# Length independence of the π-shift heater power

## Statement

A doped-silicon strip runs beside a rib guide over a length $L$ and dissipates the power $P$ there. The power that shifts the phase of the guided light by $\pi$ is

$$P_\pi=\frac{\lambda\,g}{2\,n_T},\qquad n_T\equiv\frac{dn_\text{eff}}{dT}.$$

It does not contain $L$. A longer heater lowers the temperature rise needed for the shift,

$$\theta_\pi=\frac{\lambda}{2\,n_T L},$$

and leaves the power unchanged.

**Symbols and conventions**

- $\lambda$ is the vacuum wavelength.
- $\theta$ is the steady temperature rise at the centre of the rib above the heat sink.
- $n_T>0$ is the change of effective index per kelvin of $\theta$, taken with the temperature pattern that the heater produces in the cross-section.
- $g$ is the heater power per length divided by $\theta$, in W/(m K). It therefore includes heat that passes from the strip to the sink without crossing the rib.
- $\Delta\phi$ is the phase gained on heating, counted positive when $n_\text{eff}$ rises.

**Premises**

1. The cross-section is the same along the heater and for all lengths compared.
2. $g$ and $n_T$ do not depend on temperature, and the path length $L$ does not change on heating.
3. No heat flows along the guide or out through the heater ends. The last section replaces this premise by a model with end losses.

**Values for the setting.** The wavelength is 1310 nm. The model assumes $n_T=$ 2 × 10⁻⁴ per kelvin and $g=$ 6 W/(m K). Two heaters are compared, with lengths $L_0=$ 100 µm and $L=$ 400 µm. The statement gives $P_\pi=$ 19.6 mW for both.

## A wrong attempt

**This derivation is wrong. Its result must not be used.**

*Step 1.* A uniform temperature rise $\theta$ over the length $L$ gives

$$\Delta\phi=\frac{2\pi}{\lambda}\,n_T\,\theta L .$$

Setting $\Delta\phi=\pi$ gives $\theta_\pi(L)=\lambda/(2n_TL)$.

*Step 2.* The reference heater of length $L_0$ has the total thermal conductance $G_0=gL_0$, in W/K.

*Step 3.* Power is conductance times temperature rise, so the longer heater needs

$$P_\text{wrong}(L)=G_0\,\theta_\pi(L).$$

*Step 4.* Inserting the two earlier steps gives

$$P_\text{wrong}(L)=\frac{\lambda g}{2n_T}\,\frac{L_0}{L}.$$

The attempt concludes that a heater four times as long needs a quarter of the power. For the 400 µm heater it finds 4.91 mW.

## The symptom

Cut the long heater into four sections, each of length $L_0$. By premise 3 the sections exchange no heat along the guide, so each one behaves as the reference heater does.

The phases of the sections add. Each section must therefore supply $\pi/4$. Phase is proportional to power in the reference heater, because both are proportional to $\theta$. Each section thus needs one quarter of the reference power $P_\pi(L_0)$. The four sections together need

$$4\cdot\frac{P_\pi(L_0)}{4}=P_\pi(L_0).$$

The attempt gives $P_\pi(L_0)/4$ for the same object. The two answers contradict each other.

The limit of great length shows the same fault. As $L\to\infty$, the wrong formula gives $P_\text{wrong}\to0$ at a fixed phase of $\pi$. Yet the heat that flows to the sink per unit time is $g\theta_\pi L=\lambda g/(2n_T)$ at every length, and in the steady state the heater must supply it.

## The faulty line

The fault lies in step 3. It combines the temperature rise of the long heater with the thermal conductance of the short one.

Each unit of length adds its own path to the sink, and these paths act in parallel. The conductance of the long heater is therefore

$$G(L)=gL=G_0\,\frac{L}{L_0}.$$

The factor $L_0/L$ by which the temperature rise falls meets the factor $L/L_0$ by which the conductance grows. Their product is 1. Steps 1 and 2 are correct as they stand.

## The mended derivation

Let $p(z)$ be the heater power per length at the position $z$ along the guide. In the steady state and without axial heat flow, the definition of $g$ gives

$$p(z)=g\,\theta(z).$$

The phase collects the index change along the path:

$$\Delta\phi=\frac{2\pi}{\lambda}\int_0^L n_T\,\theta(z)\,dz
=\frac{2\pi n_T}{\lambda g}\int_0^L p(z)\,dz .$$

The last integral is the total power $P$, so

$$\Delta\phi=\frac{2\pi n_T}{\lambda g}\,P .$$

Setting $\Delta\phi=\pi$ and solving for $P$ gives

$$P_\pi=\frac{\lambda g}{2n_T}.\qquad\blacksquare$$

The phase depends on the integral of the temperature rise along the guide, and the total power fixes this integral. The length and the distribution $p(z)$ both drop out. For uniform heating, $\theta_\pi=P_\pi/(gL)=\lambda/(2n_TL)$, as stated.

**Consequence for the electrical drive.** Let the current run along the strip, and let the strip have the same resistance per length $r$ at both lengths. Its resistance is then $rL$, and

$$V_\pi=\sqrt{P_\pi rL},\qquad I_\pi=\sqrt{\frac{P_\pi}{rL}} .$$

Lengthening the strip lowers the current and raises the voltage. The product $V_\pi I_\pi=P_\pi$ stays the same, so a lower current is no sign of a lower power.

## Size of the error

The correct values for a shift of $\pi$ in the model are:

| Quantity | 100 µm heater | 400 µm heater |
|---|---:|---:|
| Temperature rise $\theta_\pi$ (K) | 32.8 | 8.19 |
| Power per length (W/m) | 196 | 49.1 |
| Total power $P_\pi$ (mW) | 19.6 | 19.6 |

For the long heater, the wrong attempt gives 4.91 mW. This is too low by 14.7 mW, or by a factor of $L/L_0=4$.

A driver set to the wrong power would warm the long guide by 2.05 K, where 8.19 K is needed. The phase reached is

$$\Delta\phi=\pi\,\frac{P_\text{wrong}}{P_\pi}=\pi\,\frac{L_0}{L}=\frac{\pi}{4}.$$

Place this guide in one arm of a lossless Mach–Zehnder interferometer with equal splitting at both couplers. Let the arms be in phase before heating, and let the other arm stay unheated. The output that carries all the light at $\Delta\phi=0$ then transmits $\cos^2(\Delta\phi/2)$. A shift of $\pi$ would darken this output. At the wrong power it still transmits 85.4 percent of the light.

## End losses: where length does enter

Now replace premise 3. Let the strip and the rib share one temperature at each $z$, and let heat flow along them through a cross-section $A$ of thermal conductivity $\kappa$. The contacts hold both ends of the heated length at the sink temperature. The heating is uniform, and $z$ runs from $-L/2$ to $L/2$. The heat balance is

$$\kappa A\,\theta''-g\,\theta+\frac{P}{L}=0,\qquad \theta(\pm L/2)=0 .$$

With the decay length $\ell=\sqrt{\kappa A/g}$, the solution is

$$\theta(z)=\frac{P}{gL}\left[1-\frac{\cosh(z/\ell)}{\cosh(L/2\ell)}\right].$$

Integrate this over the heater and write $u=L/(2\ell)$:

$$\int_{-L/2}^{L/2}\theta\,dz=\frac{P}{g}\left(1-\frac{\tanh u}{u}\right).$$

Inserting the integral into the phase and setting $\Delta\phi=\pi$ gives

$$P_\pi^\text{ends}(L)=\frac{\lambda g}{2n_T}\;\frac{1}{1-\tanh(u)/u}.$$

The derivative

$$\frac{d}{du}\frac{\tanh u}{u}=\frac{2u-\sinh 2u}{2u^2\cosh^2u}$$

is negative for $u>0$, since $\sinh 2u>2u$. With such ends, a longer heater does need less power. The saving comes from the smaller share of heat lost at the contacts, and the power falls towards $\lambda g/(2n_T)$, not towards zero.

**A criterion for the length.** Since $\tanh u<1$, the relative excess over $\lambda g/(2n_T)$ obeys, for $u>1$,

$$\frac{\tanh(u)/u}{1-\tanh(u)/u}<\frac{1}{u-1}.$$

The excess therefore stays below a chosen tolerance $\varepsilon$ if

$$L\ge 2\ell\left(1+\frac1\varepsilon\right).$$

**Values.** The model assumes $A=$ 0.5 µm² and assigns to this cross-section the compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute). The decay length is then $\ell=$ 3.29 µm. The π-shift power is 21.0 mW for the 100 µm heater and 20.0 mW for the 400 µm heater.

Lengthening the heater thus saves 5.0 percent of the power in this model. The wrong attempt promised 75 percent, more than ten times as much. For a tolerance of 1 percent, the criterion asks for a length of at least 665 µm.

The π-shift power is plotted against the heater length $L$ for the model with end losses, for the model without them and for the wrong attempt, with $\lambda=$ 1310 nm, $n_T=$ 2 × 10⁻⁴ per kelvin, $g=$ 6 W/(m K), $\ell=$ 3.29 µm and the reference length $L_0=$ 100 µm held fixed. With end losses the power falls towards the constant value $\lambda g/(2n_T)$ from above. The wrong attempt crosses that value at $L=L_0$ and keeps falling towards zero.

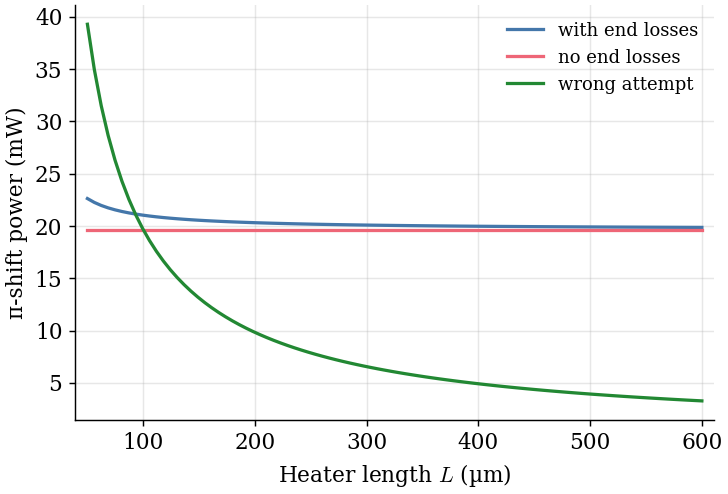

